Appendix: Corrosion of cobalt under a mixed inhibitor that blocks anodic and cathodic sites unequally

Result

A triazole derivative in an acidic, oxygen-free cleaning solution is modelled as a site blocker on a cobalt line. It covers a fraction θ₁ of the sites where cobalt dissolves and a fraction θ₂ of the sites where hydrogen is formed. If both partial reactions follow Tafel laws with slopes b₁ (anodic) and b₂ (cathodic), the corrosion current density changes from j₀ to j* and the corrosion potential from E₀ to E*, with

j*/j₀ = (1 − θ₁)^[b₁/(b₁ + b₂)] · (1 − θ₂)^[b₂/(b₁ + b₂)]   (1)

E* − E₀ = [b₁b₂/(b₁ + b₂)] ln[(1 − θ₂)/(1 − θ₁)].   (2)

Two derivations follow. The first solves the balance of the partial currents. The second follows the charging of the interface at open circuit to the minimum of a convex function and finds the current from an inequality between means.

Model and conventions

The partial reactions of the model are

anodic: Co → Co²⁺ + 2 e⁻
cathodic: 2 H⁺ + 2 e⁻ → H₂.

Index 1 denotes the anodic and index 2 the cathodic reaction. E is the potential of the metal against a fixed reference electrode. Both partial current densities, j₁ and j₂, are counted as positive and refer to the same total area of the line. The slopes b₁ and b₂ are positive and belong to natural logarithms: a rise of E by b₁ multiplies j₁ by e, and a fall of E by b₂ multiplies j₂ by e. A slope D quoted per decade of current is D = b ln 10.

Let u₁ = 1 − θ₁ and u₂ = 1 − θ₂ be the free fractions, with 0 < u₁ ≤ 1 and 0 < u₂ ≤ 1. A blocked site carries no current, and a free site keeps the rate law that it has on the bare surface. Hence

j₁(E) = u₁k₁ exp(E/b₁)   (3)
j₂(E) = u₂k₂ exp(−E/b₂).   (4)

The constants k₁ and k₂ are the partial current densities of the bare surface extrapolated to E = 0. They contain the site densities, the solution composition and the temperature, all of which are held fixed when the inhibitor is added. The bare surface is the case u₁ = u₂ = 1.

Two abbreviations are used:

w = b₁/(b₁ + b₂), so that 1 − w = b₂/(b₁ + b₂)
B = b₁b₂/(b₁ + b₂), so that B = b₁(1 − w) = b₂w.

First derivation: balance of the partial currents

An isolated line in a steady state exchanges no net current with the solution. The electrons released by dissolving cobalt are all consumed by hydrogen formation, so j₁(E*) = j₂(E*). With (3) and (4) this reads

u₁k₁ exp(E*/b₁) = u₂k₂ exp(−E*/b₂).

Both sides are positive, and their logarithms give

E*(1/b₁ + 1/b₂) = ln[u₂k₂/(u₁k₁)].

The bracket on the left equals 1/B. The balance therefore has one solution,

E* = B ln[u₂k₂/(u₁k₁)].   (5)

For the bare surface, (5) becomes E₀ = B ln(k₂/k₁). Subtraction removes k₁ and k₂:

E* − E₀ = B ln(u₂/u₁).

This is (2). The corrosion current density is the anodic partial current at E*. Dividing it by its value on the bare surface at E₀ gives

j*/j₀ = u₁ exp[(E* − E₀)/b₁].   (6)

Since B/b₁ = 1 − w, the exponential equals (u₂/u₁)^(1 − w). Therefore

j*/j₀ = u₁ · (u₂/u₁)^(1 − w) = u₁^w · u₂^(1 − w),

which is (1). The cathodic branch gives the same value: j*/j₀ = u₂ exp[−(E* − E₀)/b₂] = u₂(u₂/u₁)^(−w) = u₁^w · u₂^(1 − w), because B/b₂ = w.

Second derivation: relaxation to a minimum

Now the line is at open circuit with an arbitrary initial potential. The interface has a differential capacitance C per area, which is positive and may depend continuously on E. Dissolution leaves electrons in the metal and lowers its potential; hydrogen formation removes electrons and raises it. Conservation of charge gives

C dE/dt = j₂(E) − j₁(E).   (7)

Define the function

Φ(E) = b₁j₁(E) + b₂j₂(E).   (8)

From (3) and (4), dj₁/dE = j₁/b₁ and dj₂/dE = −j₂/b₂. The first two derivatives of Φ are then

Φ′ = j₁ − j₂
Φ″ = j₁/b₁ + j₂/b₂ > 0.

Equation (7) thus becomes C dE/dt = −Φ′(E), and along the motion

dΦ/dt = −(Φ′)²/C ≤ 0.

Φ is strictly convex and grows without bound as E → +∞ and as E → −∞. It therefore has one minimum, at a potential called E*. Below E* the derivative Φ′ is negative and E rises; above E* it is positive and E falls. The potential moves monotonically towards E* and cannot come to rest elsewhere, because Φ′ vanishes at no other point. The corrosion state is the minimum of Φ.

The value of the minimum follows without solving for E*. Division of (8) by b₁ + b₂ turns Φ into a weighted arithmetic mean, which is bounded below by the weighted geometric mean:

Φ/(b₁ + b₂) = w j₁ + (1 − w) j₂ ≥ j₁^w · j₂^(1 − w).   (9)

Equality holds if and only if j₁ = j₂. In the product on the right, the potential enters through the exponent

E[w/b₁ − (1 − w)/b₂] = E[1/(b₁ + b₂) − 1/(b₁ + b₂)] = 0.

The geometric mean is therefore the same at every potential:

j₁^w · j₂^(1 − w) = (u₁k₁)^w · (u₂k₂)^(1 − w) = G.   (10)

The ratio j₁/j₂ increases continuously from 0 to ∞ as E runs from −∞ to +∞, so equality in (9) is reached. The minimum of Φ is (b₁ + b₂)G, and both partial currents there equal G. Hence j* = G. For the bare surface (10) gives j₀ = k₁^w · k₂^(1 − w), and the quotient is

j*/j₀ = u₁^w · u₂^(1 − w),

which is (1). The potential now follows from the anodic law alone. Solving (3) for E at j₁ = j*, doing the same for the bare surface and subtracting, one finds

E* − E₀ = b₁ ln[(j*/j₀)/u₁]
= b₁[(w − 1) ln u₁ + (1 − w) ln u₂]
= b₁(1 − w) ln(u₂/u₁)
= B ln(u₂/u₁),

which is (2).

The second derivation also gives the settling time. At the minimum j₁ = j₂ = j*, so Φ″(E*) = j*/B. Linearising (7) about E* gives an exponential approach with time constant

τ = CB/j*,   (11)

where C is taken at E*. At equal C, the blocked surface settles more slowly than the bare one by the factor j₀/j*.

Consequences

The current ratio is a weighted geometric mean of the two free fractions and lies between them. The weight of the anodic fraction is b₁/(b₁ + b₂), so the reaction with the larger Tafel slope has the larger weight. The case θ₂ = 0 shows the reason. Anodic blocking raises the potential, and the new corrosion current is the one that the unblocked cathodic branch delivers there, j₀ exp[−(E* − E₀)/b₂]. For a given shift, a large b₂ makes this reduction small.

Equal blocking, θ₁ = θ₂ = θ, gives j*/j₀ = 1 − θ and no shift of potential. An unchanged corrosion potential is therefore compatible with strong inhibition. The sign of the shift shows which side is blocked more: it is positive for θ₁ > θ₂ and negative for θ₁ < θ₂.

The rate on the anodic sites that stay free differs from the average rate. Dividing j* by the free fraction u₁ and comparing with the bare surface gives

(j*/u₁)/j₀ = (u₂/u₁)^(1 − w).   (12)

If the anodic sites are blocked more strongly than the cathodic ones, each free anodic site dissolves faster than before, although the average loss of the line is smaller.

The two relations can be inverted. Let r = j*/j₀ and Δ = E* − E₀. The anodic and cathodic laws give separately

1 − θ₁ = r exp(−Δ/b₁),   1 − θ₂ = r exp(Δ/b₂).   (13)

One current ratio and one potential shift determine both blocking fractions when the slopes are known. Values above 1 on either right-hand side contradict the blocking model.

Worked example

The numbers below describe a model line. The assumed Tafel slopes are 60 mV per decade for the anodic and 120 mV per decade for the cathodic reaction. In natural-logarithm form they are b₁ = 26.1 mV and b₂ = 52.1 mV, which gives w = 0.333 and B = 17.4 mV. The assumed blocking fractions are 0.9 for the more strongly and 0.5 for the less strongly blocked side, supplemented by one-sided and equal blocking. Equations (1) and (2) give:

θ₁ | θ₂ | j*/j₀ | E* − E₀ in mV
0.9 | 0.5 | 0.292 | 28.0
0.5 | 0.9 | 0.171 | −28.0
0.9 | 0 | 0.464 | 40
0 | 0.9 | 0.215 | −40
0.9 | 0.9 | 0.100 | 0

Exchanging the two fractions reverses the potential shift but does not preserve the current. The second row has the lower current because the stronger blocking acts on the reaction with the larger slope.

How much does the corrosion current fall if the inhibitor blocks only the anodic sites, only the cathodic sites, or both equally? The plot shows j*/j₀ against the blocked fraction θ for these three cases, with the Tafel slopes held at 60 mV per decade (anodic) and 120 mV per decade (cathodic). At the same nonzero θ, cathodic blocking lowers the current more than anodic blocking, and equal blocking of both sides lowers it most.

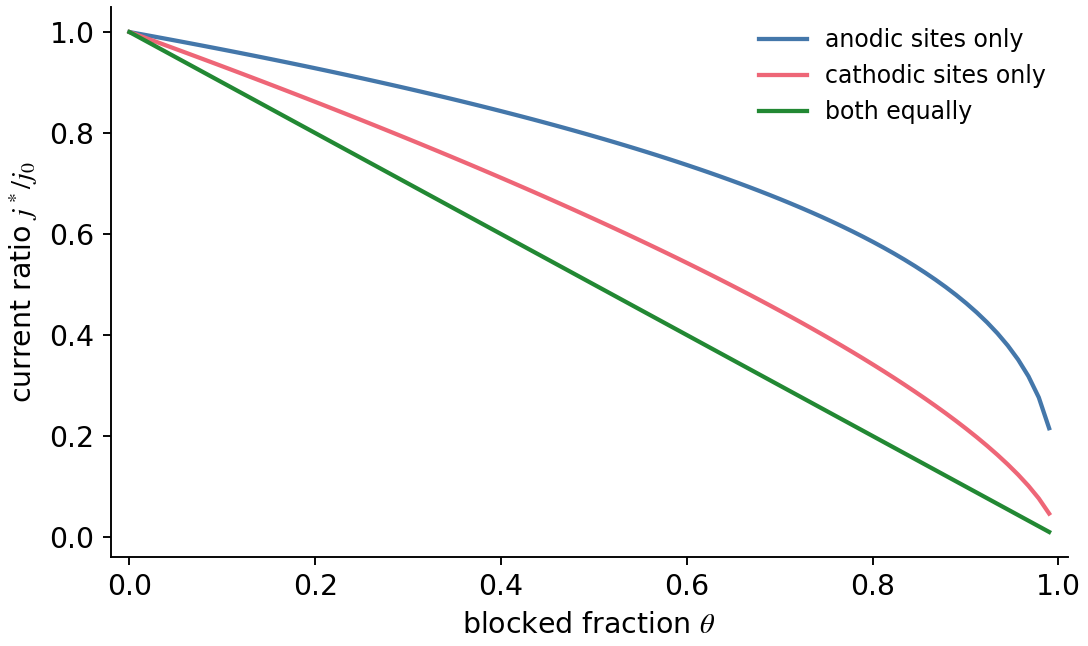

In the first row, equation (12) gives a rate per free anodic site of 2.92 times the bare value. The average current density nevertheless falls. With an assumed bare corrosion current density of 0.1 A/m², it becomes 0.0292 A/m². Each dissolved atom releases two electrons, so the number lost per area in a time t is j*t/(2e), where e is the elementary charge. In 60 s of steady corrosion the bare line loses 18.7 atoms per nm² and the inhibited line 5.48 atoms per nm².

For an assumed capacitance of 0.2 F/m² on both surfaces, equation (11) gives time constants of 34.7 ms without and 119 ms with the inhibitor.

As an example of the inversion, take made-up readings r = 0.2 and Δ = +15 mV with the same slopes. Equation (13) gives θ₁ = 0.888 and θ₂ = 0.733. Inserting these fractions in (1) and (2) returns the two readings.

What each route assumes

Both routes share the following premises.

1. Each partial reaction is a single exponential of the potential, as in (3) and (4). The reverse reactions and any limitation by transport are left out.

2. The inhibitor changes the number of active sites and leaves k₁, k₂, b₁ and b₂ unchanged. If it changed the slopes, k₁ and k₂ would no longer cancel between the blocked and the bare surface.

3. θ₁ and θ₂ are the values in the final state and do not vary with potential in the rate laws. Both are smaller than 1.

4. The whole line has one potential against the adjacent solution. Ohmic drops between anodic and cathodic sites are left out.

5. No external current flows, and the two partial reactions are the only charge-transfer reactions.

The first route adds the premise that a steady state has been reached. It needs no capacitance and makes no statement about the approach to that state. Its logarithmic step uses the exponential form of both rate laws.

The second route does not presuppose a steady state. It adds charge conservation at an interface with a positive, continuous differential capacitance, and it holds the blocking fractions fixed during the relaxation. In return it proves that the corrosion state is reached from any initial potential. The capacitance affects the settling time and drops out of (1) and (2). This route uses the exponential form in the derivatives of Φ, in the constancy of the geometric mean (10) and in solving (3) for the potential. The constancy of the geometric mean replaces the solution of the current balance.